# Minimum noise temperature of a cryogenic field-effect amplifier

**Claim.** A transistor with input resistance $r_t$ at temperature $T_g$ and output conductance $g_{ds}$ at effective temperature $T_d$ (the two-temperature Pospieszalski model) has

$$T_{\min}\simeq T_{\rm lin}=2\,\frac{f}{f_T}\sqrt{r_t\,g_{ds}\,T_g\,T_d}\qquad\text{for}\qquad f\ll f_c=f_T\sqrt{\frac{T_g}{r_t\,g_{ds}\,T_d}} .$$

One input loop with one capacitor and two noise sources suffices to derive it. This circuit is solved below at every $f/f_c$.

## 1. Model and conventions

- Phasors vary as $e^{+j\omega t}$, with $\omega=2\pi f$.
- Input loop: source impedance $Z_s=R_s+jX_s$ with $R_s>0$, then $r_t$, then the gate capacitance $C$, all in series.
- Output: current $g_mV_C$ controlled by the capacitor voltage $V_C$, in parallel with $g_{ds}$. There is no feedback from output to input.
- The short-circuit current gain has magnitude $g_m/(\omega C)$. It equals 1 at $f_T=g_m/(2\pi C)$.
- Two uncorrelated noise sources act in a bandwidth $\Delta f$:

$$\langle|e_g|^2\rangle=4k_BT_g r_t\,\Delta f,\qquad \langle|i_d|^2\rangle=4k_BT_d\,g_{ds}\,\Delta f .$$

- These classical forms presuppose $hf\ll k_BT_g$ and $hf\ll k_BT_d$.
- The noise temperature $T_n$ is the rise in temperature of $R_s$ that would produce the amplifier's own output noise. The load is taken as noiseless.

## 2. Noise temperature for any source impedance

The loop current is the total emf divided by $Z_s+r_t+1/(j\omega C)$, and $V_C$ is this current divided by $j\omega C$. An emf $e$ in the loop therefore gives the output current

$$i_{\rm out}=\frac{g_m}{j\omega C}\;\frac{e}{Z_s+r_t+1/(j\omega C)} .$$

A load admittance converts this current and $i_d$ to voltage by the same factor, which cancels in $T_n$. Referring $i_d$ to the loop and dividing by $4k_BR_s\Delta f$ gives

$$T_n=\frac{T_g r_t+a\left[(R_s+r_t)^2+\left(X_s-\frac{1}{\omega C}\right)^2\right]}{R_s},\qquad a=g_{ds}T_d\left(\frac{f}{f_T}\right)^2 .$$

The coefficient $a$ has the unit K/Ω.

## 3. Exact minimum

Define

$$X_{\rm opt}=\frac1{\omega C},\qquad R_{\rm opt}=\sqrt{r_t^2+\frac{r_tT_g}{a}} .$$

Then $T_gr_t+ar_t^2=aR_{\rm opt}^2$, and completing the square gives

$$T_n=2a\,(r_t+R_{\rm opt})+\frac{a}{R_s}\left[(R_s-R_{\rm opt})^2+(X_s-X_{\rm opt})^2\right].$$

The second term is non-negative and vanishes at $Z_s=R_{\rm opt}+jX_{\rm opt}$. Hence

$$T_{\min}=2a\,(r_t+R_{\rm opt}).$$

Now set $x=f/f_c$. The definitions give $ar_t=T_gx^2$ and $R_{\rm opt}=r_t\sqrt{1+1/x^2}$, so

$$\boxed{\,T_{\min}=2T_g\,x\left(x+\sqrt{1+x^2}\right)\,}$$

With $x=\sinh u$ the bracket is $e^u$, and $2\sinh u\,e^u=e^{2u}-1$:

$$\ln\left(1+\frac{T_{\min}}{T_g}\right)=2\,\operatorname{arsinh}\frac{f}{f_c}.$$

**Share of each source at the optimum.** The gate resistance contributes $T_gr_t/R_{\rm opt}$, and the drain contributes $a(R_{\rm opt}+r_t)^2/R_{\rm opt}$. Their ratio is

$$\frac{\text{drain}}{\text{gate}}=\left(x+\sqrt{1+x^2}\right)^2=1+\frac{T_{\min}}{T_g}.$$

The shares become equal as $x\to0$. The optimum source resistance then balances a term falling as $1/R_s$ against one rising as $R_s$. This balance produces the geometric mean $\sqrt{T_gT_d}$.

## 4. Comparison with the low-frequency law

In the variable $x$ the law reads $T_{\rm lin}=2T_gx$. The exact result is therefore

$$\frac{T_{\min}}{T_{\rm lin}}=x+\sqrt{1+x^2},\qquad T_{\min}=T_g\left(2x+2x^2+x^3+\dots\right).$$

Since $1<\sqrt{1+x^2}<1+x^2/2$ for $x>0$,

$$1+x<\frac{T_{\min}}{T_{\rm lin}}<1+x+\frac{x^2}{2}.$$

Three consequences follow.

1. The ratio tends to 1 as $x\to0$, which proves the claim.
2. $T_{\rm lin}$ lies below $T_{\min}$ at every $f>0$.
3. The leading relative correction is $x$, not $x^2$. The condition thus concerns $f/f_c$ itself.

For a prescribed relative excess $\delta=T_{\min}/T_{\rm lin}-1$, the relation $e^u=1+\delta$ gives

$$f_\delta=f_c\sinh\ln(1+\delta)=\frac{f_c}{2}\left(1+\delta-\frac1{1+\delta}\right).$$

In the opposite limit $x\to\infty$, $T_{\min}/(T_gx^2)\to4$. The leading term is then $4(f/f_T)^2r_tg_{ds}T_d$, which does not contain $T_g$.

$f/f_c$ is the varied parameter in the plot of $T_{\min}/T_g$, which depends on no other parameter. The exact curve follows the low-frequency law $2x$ at small $x$ and approaches $4x^2$ at large $x$. The two limiting lines cross at $x=1/2$, where the exact result lies visibly above both.

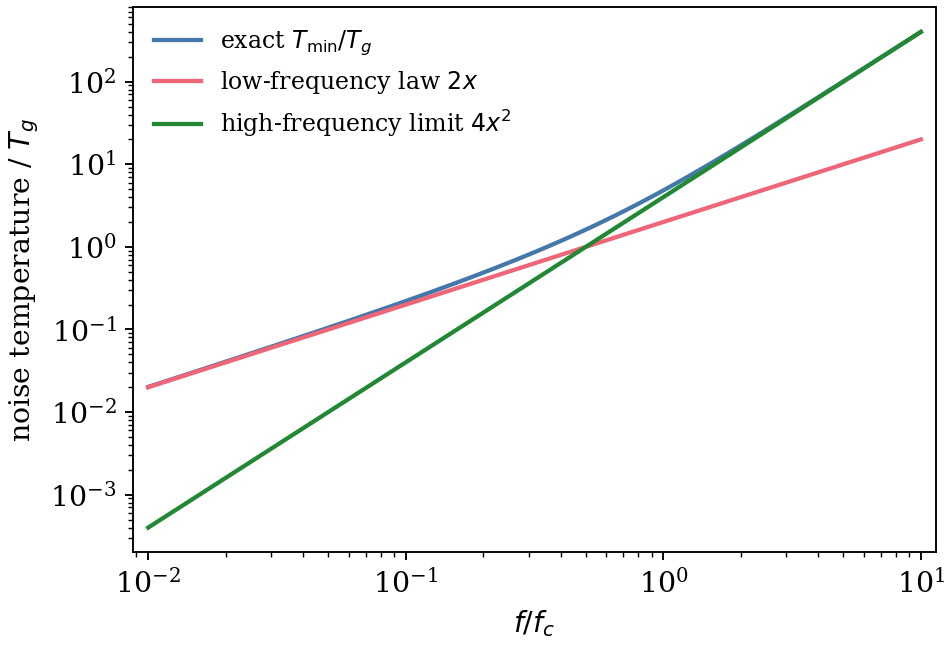

## 5. Comparison with general two-port theory

The noise of a linear two-port can be represented by an input emf $e$ and an input current $i$, with total loop emf $e+Z_si$. Write

$$S_e=\frac{\langle|e|^2\rangle}{4k_B\Delta f},\quad S_i=\frac{\langle|i|^2\rangle}{4k_B\Delta f},\quad p+jq=\frac{\langle e\,i^*\rangle}{4k_B\Delta f}.$$

Then

$$T_n=2p+\frac{S_e+S_i(R_s^2+X_s^2)+2qX_s}{R_s}.$$

For $S_i>0$ the best reactance is $X_s=-q/S_i$. Minimising the remainder over $R_s$, with $S_eS_i>q^2$, gives

$$T_{\min}=2\left(p+\sqrt{S_eS_i-q^2}\right).$$

For the present circuit, $i_d$ is equivalent to

$$i=\frac{j\omega C}{g_m}\,i_d,\qquad e=e_g+\left(r_t+\frac1{j\omega C}\right)i .$$

Therefore

$$S_i=a,\quad p=ar_t,\quad q=-\frac{a}{\omega C},\quad S_e=T_gr_t+a\left(r_t^2+\frac1{\omega^2C^2}\right).$$

The capacitor terms cancel under the root:

$$T_{\min}=2\left(ar_t+\sqrt{ar_tT_g+a^2r_t^2}\right).$$

This is the boxed result. The low-frequency law keeps $ar_tT_g$ under the root and drops both other terms. That step requires $ar_t\ll T_g$, which is $x^2\ll1$; the relative error is of order $x$.

## 6. Numbers for a model transistor

Take a model high-electron-mobility transistor at $f=$ 1 GHz and an ambient temperature of 15 K, with $T_g$ equal to the ambient temperature. The circuit parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $g_m$ | 50 mS |
| $C$ | 0.2 pF |
| $r_t$ | 4 Ω |
| $g_{ds}$ | 5 mS |
| $T_d$ | 500 K |

All results below belong to this model.

- $f_T=$ 39.8 GHz and $f_c=$ 48.7 GHz, so $x=$ 0.0205.
- $hf/(k_BT_g)=$ 0.00320, in accord with the classical premise.
- $R_{\rm opt}=$ 195 Ω and $X_{\rm opt}=$ 796 Ω.
- $T_{\rm lin}=$ 0.6156 K and $T_{\min}=$ 0.6284 K.
- At the optimum the gate resistance contributes 0.308 K and the drain 0.321 K.

With the same parameters held fixed, the frequency dependence is:

| $f$ (GHz) | $f/f_c$ | $T_{\rm lin}$ (K) | $T_{\min}$ (K) | $T_{\min}/T_{\rm lin}$ |
|---|---|---|---|---|
| 1 | 0.0205 | 0.616 | 0.628 | 1.021 |
| 4 | 0.0821 | 2.46 | 2.67 | 1.085 |
| 16 | 0.328 | 9.85 | 13.6 | 1.381 |

For $\delta=$ 0.1 the formula of section 4 gives $f_\delta=$ 4.65 GHz.

**Mismatch.** Let the source be a resistance of 50 Ω.

- With a lossless series inductor that supplies $X_{\rm opt}$, $T_n=$ 1.29 K.
- Without the inductor, $X_s=0$ and $T_n=$ 21.3 K.

The difference is $aX_{\rm opt}^2/R_s$. $T_{\min}$ is thus a statement about the transistor together with its optimum source impedance.

## 7. Problems

**1. Self-heating.** Dissipation raises $T_g$ to 20 K while the other parameters stay fixed. Find $T_{\min}$ at 1 GHz.

*Solution.* $f_c$ scales as $\sqrt{T_g}$, so the new value is $x=$ 0.0178. The boxed formula gives $T_{\min}=$ 0.724 K. The low-frequency law predicts an increase by the factor $\sqrt{T_g'/T_g}=$ 1.155, where $T_g'$ is the raised temperature. The exact factor is 1.152.

**2. Drain temperature from a reading.** A made-up reading is $T_{\min}=$ 0.8 K at 1 GHz and $T_g=$ 15 K. Keep the assumed $f_T$, $r_t$ and $g_{ds}$, and find $T_d$.

*Solution.* Inverting $T_{\min}/T_g=e^{2u}-1$ gives

$$x=\sinh u=\frac{T_{\min}}{2\sqrt{T_g(T_g+T_{\min})}},\qquad T_d=\frac{T_g x^2}{r_tg_{ds}}\left(\frac{f_T}{f}\right)^2 .$$

The result is $T_d=$ 802 K.

**3. Resistive source.** Set $X_s=0$ and optimise $R_s$ alone.

*Solution.* The noise temperature is

$$T_n=2ar_t+aR_s+\frac{a(R_{\rm opt}^2+X_{\rm opt}^2)}{R_s}.$$

Its minimum lies at $R_s=\sqrt{R_{\rm opt}^2+X_{\rm opt}^2}=$ 819 Ω, where

$$T_n=2a\left(r_t+\sqrt{R_{\rm opt}^2+X_{\rm opt}^2}\right).$$

For the model transistor at 1 GHz this is 2.60 K. As $f\to0$, both $R_{\rm opt}$ and $X_{\rm opt}$ grow as $1/f$. The ratio of this value to $T_{\min}$ therefore tends to the constant

$$\sqrt{1+\frac{g_{ds}T_d}{g_m^2r_tT_g}},$$

which equals 4.20 here.